## Uphill dopant diffusion in an interstitial gradient

### Premises and conventions

The depth $x$ increases from the surface into silicon, a prime denotes $d/dx$, and a flux $J$ is positive when it points deeper. Indium is present as immobile substitutional atoms of concentration $C(x)>0$ and as mobile indium–interstitial pairs of concentration $C_P(x)$. Free self-interstitials have concentration $C_I(x)>0$, with equilibrium value $C_I^*$. The supersaturation is

$$S(x)=\frac{C_I(x)}{C_I^*}.$$

The derivation rests on four premises.

1. Temperature, stress and Fermi level relative to the band edges are uniform. The electronic equilibrium is undisturbed, so the Fermi level itself is flat. The bands are then flat too, and there is no electric field.
2. All defects are dilute, so each chemical potential has the form $\mu_i=\mu_i^0+k_BT\ln C_i$, with $\mu_i^0$ uniform.
3. Pairing and dissociation are fast enough to keep substitutional atoms, interstitials and pairs in local equilibrium.
4. Indium moves only as pairs.

### From pair flux to dopant flux

Local equilibrium of the reaction between a substitutional atom and an interstitial requires $\mu_P=\mu_A+\mu_I$. Any charge difference is made up by carriers at the uniform Fermi level, which adds a constant. With premise 2 this gives the mass-action law

$$C_P=K\,C\,C_I=\kappa\,S\,C,\qquad \kappa=K C_I^* .$$

Premise 1 makes $K$, $C_I^*$ and hence $\kappa$ independent of $x$.

Pairs may occur in several charge states $j$, with fractions $\phi_j$ and diffusivities $D_j$. At uniform Fermi level and temperature the $\phi_j$ are uniform, and without a field there is no drift. The pair flux is therefore

$$J=-\sum_j D_j\frac{d(\phi_jC_P)}{dx}=-D_P\,C_P',\qquad D_P=\sum_j\phi_jD_j .$$

By premise 4 this is the whole dopant flux. Inserting the mass-action law gives

$$J=-D^*\frac{d(SC)}{dx},\qquad D^*=\kappa D_P. \tag{1}$$

At $S=1$ everywhere, (1) reduces to $J=-D^*C'$. Thus $D^*$ is the equilibrium diffusivity referred to the substitutional concentration.

### The uphill criterion

Define the logarithmic gradients

$$g_C=\frac{d\ln C}{dx}=\frac{C'}{C},\qquad g_S=\frac{d\ln S}{dx}=\frac{S'}{S}.$$

The product rule applied to (1) yields

$$J=-D^*SC\,(g_C+g_S). \tag{2}$$

The flux points up the dopant gradient when $J$ and $C'$ have the same sign, that is, when $JC'>0$. Since $C'=Cg_C$,

$$JC'=-D^*SC^2\,g_C(g_C+g_S).$$

The prefactor $D^*SC^2$ is positive, so uphill motion requires $g_C(g_C+g_S)<0$. This excludes $g_C=0$. Division by $g_C^2>0$ gives the necessary and sufficient condition

$$\boxed{\;\frac{g_S}{g_C}<-1\;} \tag{3}$$

The two logarithmic gradients must have opposite signs, and that of the supersaturation must be the larger in magnitude. Equivalently, $C$ and the product $SC$ slope in opposite directions. The pairs still move down their own concentration gradient, because $C_P$ is proportional to $SC$.

### Zero flux

At a single point, $J=0$ means $g_C=-g_S$. If the flux vanishes throughout an interval, integration of this equality from $x_0$ to $x$ gives

$$\ln\frac{C(x)}{C(x_0)}=-\ln\frac{S(x)}{S(x_0)}
\quad\Longrightarrow\quad C(x)=\frac{C(x_0)S(x_0)}{S(x)}. \tag{4}$$

Hence $C\propto1/S$. Conversely, this profile makes $SC$ constant and the flux zero.

The same result follows from an effective potential energy $U=k_BT\ln S$. Equation (2) becomes

$$J=-D^*S\left(C'+\frac{C}{k_BT}U'\right),$$

and (4) is the Boltzmann profile $C\propto e^{-U/k_BT}$. The effective force $-U'$ drives indium toward lower supersaturation.

### Total concentration and the dilute-pair limit

The total indium concentration is $C_T=C+C_P=C(1+\kappa S)$. Its logarithmic gradient is

$$g_T=g_C+\frac{\kappa S}{1+\kappa S}\,g_S .$$

Solving for $g_C$ and adding $g_S$ gives

$$g_C+g_S=g_T+\frac{g_S}{1+\kappa S}.$$

Repeating the sign argument with $JC_T'>0$ yields, for uphill motion relative to the total profile,

$$\frac{1}{1+\kappa S}\,\frac{g_S}{g_T}<-1. \tag{5}$$

The corresponding zero-flux profile is $C_T\propto(1+\kappa S)/S$. For $\kappa S\to0$, $g_T\to g_C$ at fixed gradients, and (5) reduces to (3). In this limit $C$ may be read as the total dopant concentration.

### Gaussian channel profile above a deep source

Let an interstitial source lie at depth $d$, and prescribe a steady linear supersaturation between the surface and the source:

$$S(x)=S_0+Gx,\qquad G=\frac{S_d-S_0}{d}>0.$$

Take the initial substitutional indium profile as

$$C(x)=C_p\exp\left[-\frac{(x-x_p)^2}{2\sigma^2}\right],\qquad 0<x_p<d.$$

With $b=S_0/G$, the logarithmic gradients are

$$g_S=\frac{1}{x+b},\qquad g_C=-\frac{x-x_p}{\sigma^2}.$$

For $x<x_p$ both are positive, so (3) fails. For $x>x_p$ they have opposite signs, and (3) becomes

$$(x-x_p)(x+b)<\sigma^2 .$$

The left side rises from zero as $x$ increases from $x_p$. Uphill motion therefore occupies $x_p<x<x_z$, where $x_z$ is the positive root of $x^2+(b-x_p)x-bx_p-\sigma^2=0$:

$$x_z=\frac{x_p-b+\sqrt{(x_p+b)^2+4\sigma^2}}{2}, \tag{6}$$

provided $x_z<d$. The uphill region extends from the maximum of $C$ to the maximum of $SC$.

Uphill flux does not imply a growing peak. Dopant conservation gives $\partial C_T/\partial t=D^*(SC)''$. At $x_p$, where $C'=0$, and with $S''=0$,

$$\left.\frac{\partial C_T}{\partial t}\right|_{x_p}=D^*S(x_p)C''(x_p)=-\frac{D^*S(x_p)C_p}{\sigma^2}<0. \tag{7}$$

The indium concentration at the original peak position initially falls, although indium just below it moves toward the peak.

### Numerical illustration

Consider a model indium-doped channel at 800 °C. All of the following parameters are assumed:

- Indium profile: $x_p=$ 30 nm, $\sigma=$ 15 nm and $C_p=$ 10¹⁸ cm⁻³.
- Interstitial profile: $d=$ 150 nm, $S_0=$ 1 and $S_d=$ 100.
- Transport and pairing: $D^*=$ 10⁻¹⁷ cm²/s and $\kappa=$ 10⁻⁶.

These values give $b=$ 1.52 nm, and (6) gives $x_z=$ 36.0 nm. The uphill region begins at $x_p$ and is 6.00 nm wide. Equation (2) gives the initial flux at one depth on each side of this region and at one depth inside it:

| Depth (nm) | $g_C$ (nm⁻¹) | $g_S$ (nm⁻¹) | $g_S/g_C$ | $J$ (cm⁻² s⁻¹) | Direction relative to $C'$ |
|---:|---:|---:|---:|---:|:---|
| 25 | 0.0222 | 0.0377 | 1.70 | −9.92 × 10⁷ | downhill |
| 33 | −0.0133 | 0.0290 | −2.17 | −3.49 × 10⁷ | uphill |
| 40 | −0.0444 | 0.0241 | −0.542 | 4.47 × 10⁷ | downhill |

At 33 nm the indium concentration decreases with depth, yet the negative flux carries indium toward the surface and so toward higher concentration. At 40 nm the concentration gradient prevails and the flux points deeper.

Between the marked depths $x_p$ and $x_z$, the substitutional profile $C$ already falls while the product $SC$ still rises; this is the uphill region. Both initial profiles are plotted against depth, each divided by its own maximum, for $x_p=$ 30 nm, $\sigma=$ 15 nm and a supersaturation rising linearly from 1 at the surface to 100 at 150 nm.

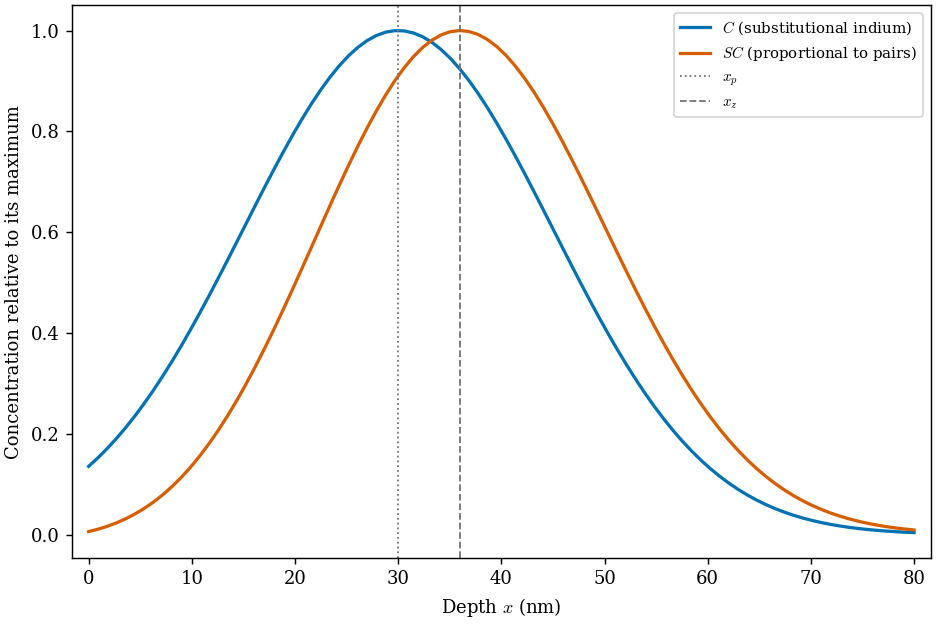

The largest value of $\kappa S$ between surface and source is 1.00 × 10⁻⁴. At all three depths $g_T$ has the same sign as $g_C$, so the directions in the table also hold relative to the total indium profile.

The effective potential energy rises by $k_BT\ln(S_d/S_0)=$ 0.426 eV from surface to source. If the flux vanished throughout this interval, (4) would require a substitutional indium concentration 100 times as high at the surface as at the source.